RECOVERY VOLTAGE AFTER CHARGING AND SHORTING A CELL CAPACITOR

A cell capacitor is held at V0 for a time tc, shorted for a time ts, then left floating for a time th. Charge that its dielectric took up slowly is still in place when the short ends. Its return during the float lifts the node voltage again. Sought: this voltage V(th).

1. Premises and conventions

(a) The cell plate sits at the low level, which is the zero of voltage. Writing low therefore shorts the capacitor. The node voltage is v; positive current flows into the node.

(b) The node charge is q = C v + p. C is the capacitance that follows the voltage at once. p is the relaxation charge, which follows with delay.

(c) The dielectric is linear and its properties do not change with time. A voltage v(t′) acting during dt′ contributes f(t − t′) v(t′) dt′ to p at the later time t:

  p(t) = ∫[−∞, t] dt′ f(t − t′) v(t′).

Here ∫[a, b] is the integral from a to b.

(d) A voltage step V, applied a time y ago to a relaxed capacitor, drives the relaxation current B V/y for y ≥ t0. Response faster than t0 is counted in C. B has the unit of a capacitance, so B/C is a pure number.

(e) The capacitor is relaxed at t = 0, with v = 0 before. Then v = V0 for 0 < t < tc, and v = 0 for tc < t < tc + ts. Level changes are instantaneous, and ts ≥ t0.

(f) From t = tc + ts on the node is isolated. There is no leakage, no charge injected by the switch, and no further capacitance at the node.

2. The kernel f

For a step V at t = 0, premise (c) gives with y = t − t′

  p(t) = V ∫[0, t] dy f(y),  so dp/dt = V f(t).

Comparison with (d):

  f(y) = B/y for y ≥ t0,  f(y) = 0 for y < t0.

3. Relaxation charge left by the high level

The high level acted from t′ = 0 to t′ = tc. At a time t ≥ tc + ts its delays y = t − t′ run from t − tc to t. All of them are at least ts, hence at least t0, and f = B/y holds throughout:

  p_high(t) = V0 B ∫[t − tc, t] dy/y = V0 B ln[t/(t − tc)].

Count the floating time as u = t − tc − ts. Then t = tc + ts + u and t − tc = ts + u:

  p_high(u) = V0 B ln[(tc + ts + u)/(ts + u)].

At the end of the short, u = 0:

  p_high(0) = V0 B ln[(tc + ts)/ts].

The short has set v to zero, but not p.

4. Charge balance of the floating node

Just before isolation v = 0, so q = p_high(0). Afterwards q is constant. The recovering voltage v(u) itself polarises the dielectric and adds its own part to p:

  C v(u) + ∫[0, u] dy f(y) v(u − y) + p_high(u) = p_high(0).

Divide by C and define

  (K g)(u) = (1/C) ∫[0, u] dy f(y) g(u − y),
  v1(u) = [p_high(0) − p_high(u)]/C.

The balance becomes

  v + K v = v1.  (1)

Inserting the two logarithms of section 3:

  v1(u) = V0 (B/C) { ln[(tc + ts)/ts] − ln[(tc + ts + u)/(ts + u)] }
     = V0 (B/C) ln{ (ts + u)(tc + ts) / [ts (tc + ts + u)] }.  (2)

v1 is of first order in B/C. K carries another factor B/C, so K v is of second order. Section 5 turns this into a bound.

5. What "small B/C" means

Solution of (1). Since f(y) = 0 for y < t0, each application of K delays a function by t0. Hence Kⁿ g vanishes for u < n t0, and the sum

  v = v1 − K v1 + K² v1 − …  (3)

has finitely many terms at any finite u. Insertion into (1) cancels all terms but v1, so (3) is a solution. It is the only one: the difference d of two solutions obeys d = −K d = K² d = …, and is zero for u < n t0 with any n.

Size of the terms. The derivative of (2) is

  dv1/du = V0 (B/C) [1/(ts + u) − 1/(tc + ts + u)] > 0 for V0 > 0.

With v1(0) = 0, v1 is non-negative and rising. Let g be any non-negative, non-decreasing function.

– K g is non-negative, because f ≥ 0.
– K g is non-decreasing: a larger u raises g(u − y) or leaves it unchanged, and extends the integration over a non-negative integrand.
– In the integral g(u − y) ≤ g(u), so (K g)(u) ≤ κ(u) g(u), where

  κ(u) = (1/C) ∫[0, u] dy f(y) = (B/C) ln(u/t0) for u ≥ t0, and κ(u) = 0 for u < t0.

By repetition these statements hold for every term of (3). If κ(u) ≤ 1, the terms do not grow in size, and their signs alternate. The sum then lies between its first partial sum v1 and its second, v1 − K v1:

  [1 − κ(u)] v1(u) ≤ v(u) ≤ v1(u).  (4)

So "small B/C" means κ(th) ≪ 1. At fixed times and fixed t0, κ(th) → 0 as B/C → 0, and v/v1 → 1.

6. Result

With u = th, for κ(th) ≪ 1:

  V(th) ≈ V0 (B/C) ln{ (ts + th)(tc + ts) / [ts (tc + ts + th)] }.  (5)

Upper limit. The right side of (5) rises with th. For th → ∞ the ratio (ts + th)/(tc + ts + th) tends to 1, which leaves

  V_lim = V0 (B/C) ln(1 + tc/ts).  (6)

This equals p_high(0)/C: all the relaxation charge present at the end of the short has come back. V_lim is the limit of the first-order expression. By (4) it also bounds the full v(th) from above wherever κ(th) ≤ 1.

7. Check by sorting the relaxation by rate

For y > 0, 1/y = ∫[0, ∞] dk exp(−k y). The delays that enter p_high during the float are all at least t0 (section 3). For these delays f(y) = B/y, and the dielectric acts as a set of independent exponential branches with rates k. For one rate, the high level leaves at floating time u

  ∫[0, tc] dt′ exp[−k(t − t′)] = exp[−k(ts + u)] [1 − exp(−k tc)]/k.

Subtract the value at u = th from that at u = 0, multiply by V0 B/C and integrate over k:

  v1(th) = V0 (B/C) ∫[0, ∞] (dk/k) [1 − exp(−k tc)] exp(−k ts) [1 − exp(−k th)].

The three factors are, in order, the fraction of a branch filled during charging, the fraction of this that survives the short, and the fraction of the survivors released during the float. Each factor is positive, so the recovery has the sign of V0. The integral equals the logarithm in (5).

8. Consequences of (5)

Exchange of times. Interchanging tc and th leaves (5) unchanged, as the product in section 7 also shows. To first order, a long charge with a short float recovers as much as a short charge with a long float.

Separated form. Division of the brackets by ts and by tc + ts gives

  v1(th) = V0 (B/C) { ln(1 + th/ts) − ln[1 + th/(tc + ts)] }.

For x ≥ 0, x/(1 + x) ≤ ln(1 + x) ≤ x. The first logarithm is therefore at least th/(ts + th), and the second at most th/(tc + ts). The ratio of the second to the first is at most (ts + th)/(tc + ts). For th ≪ tc and ts ≪ tc the recovery therefore follows V0 (B/C) ln(1 + th/ts).

Time to half the limit. Put a = ts, b = tc + ts. Half of V_lim requires

  (a + th) b / [a (b + th)] = √(b/a).

Multiply by a (b + th):

  (a + th) b = √(ab) (b + th).

Collect th:

  th [b − √(ab)] = √(ab) [b − √(ab)].

As b > a, the bracket is not zero and cancels:

  t_half = √[ts (tc + ts)].  (7)

This is the geometric mean of the shorting time and the time from the start of charging to the end of the short.

9. Numerical illustration: model ZrO2 cell

A cell with a ZrO2 dielectric is held high at V0 = 1 V for tc = 1 s, rewritten low for ts = 10 ns, and then isolated for th = 64 ms. Two parameters are assumed: B/C = 0.002 and t0 = 1 ns. The voltages below belong to this model, not to a measured ZrO2 film.

Argument of the logarithm in (5):

  (ts + th)(tc + ts)/[ts (tc + ts + th)] = 6.02 × 10⁶.

Its logarithm is 15.6. Hence

  V(th) ≈ 1 V × 0.002 × 15.6 = 31.2 mV.

Upper limit from (6): V_lim = 36.8 mV.

Half of this limit is reached, by (7), after t_half = 0.100 ms.

Test of the premise of small B/C: κ(th) = (B/C) ln(th/t0) = 0.0359. By (4) the full solution of the model lies between 30.1 mV and 31.2 mV.

Effect of the write time: with a low write ten times as long and all else equal, (5) gives 26.6 mV. The lengthened write removes 4.61 mV of the recovery.

The recovery voltage climbs almost in a straight line over the decades of floating time between ts and tc, and levels off beyond tc. The curves show (5) against th for V0 = 1 V, tc = 1 s and B/C = 0.002, with the low write of 10 ns and with writes ten and a hundred times as long. Once th is well above ts, each tenfold lengthening of the write lowers the curve by nearly the same amount.

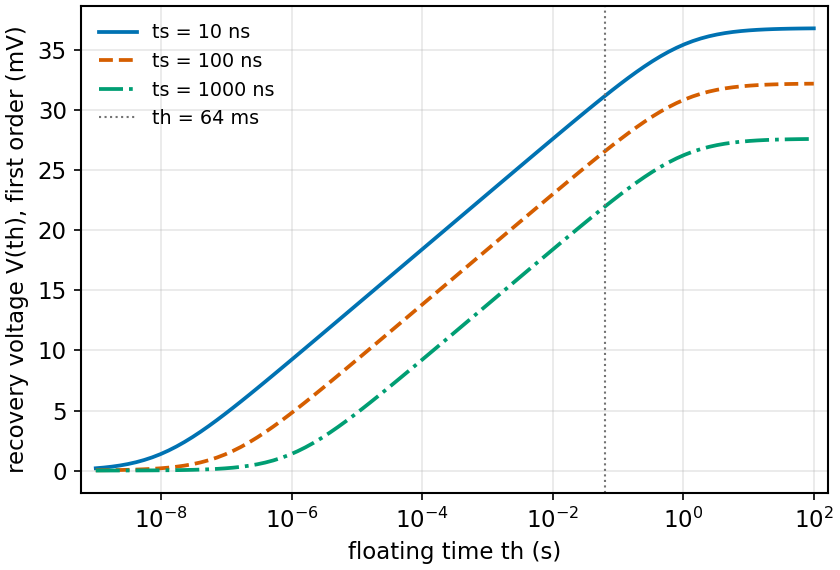

The node written low thus drifts up by 31.2 mV to first order, without any leakage, through the charge its dielectric kept from the earlier high level.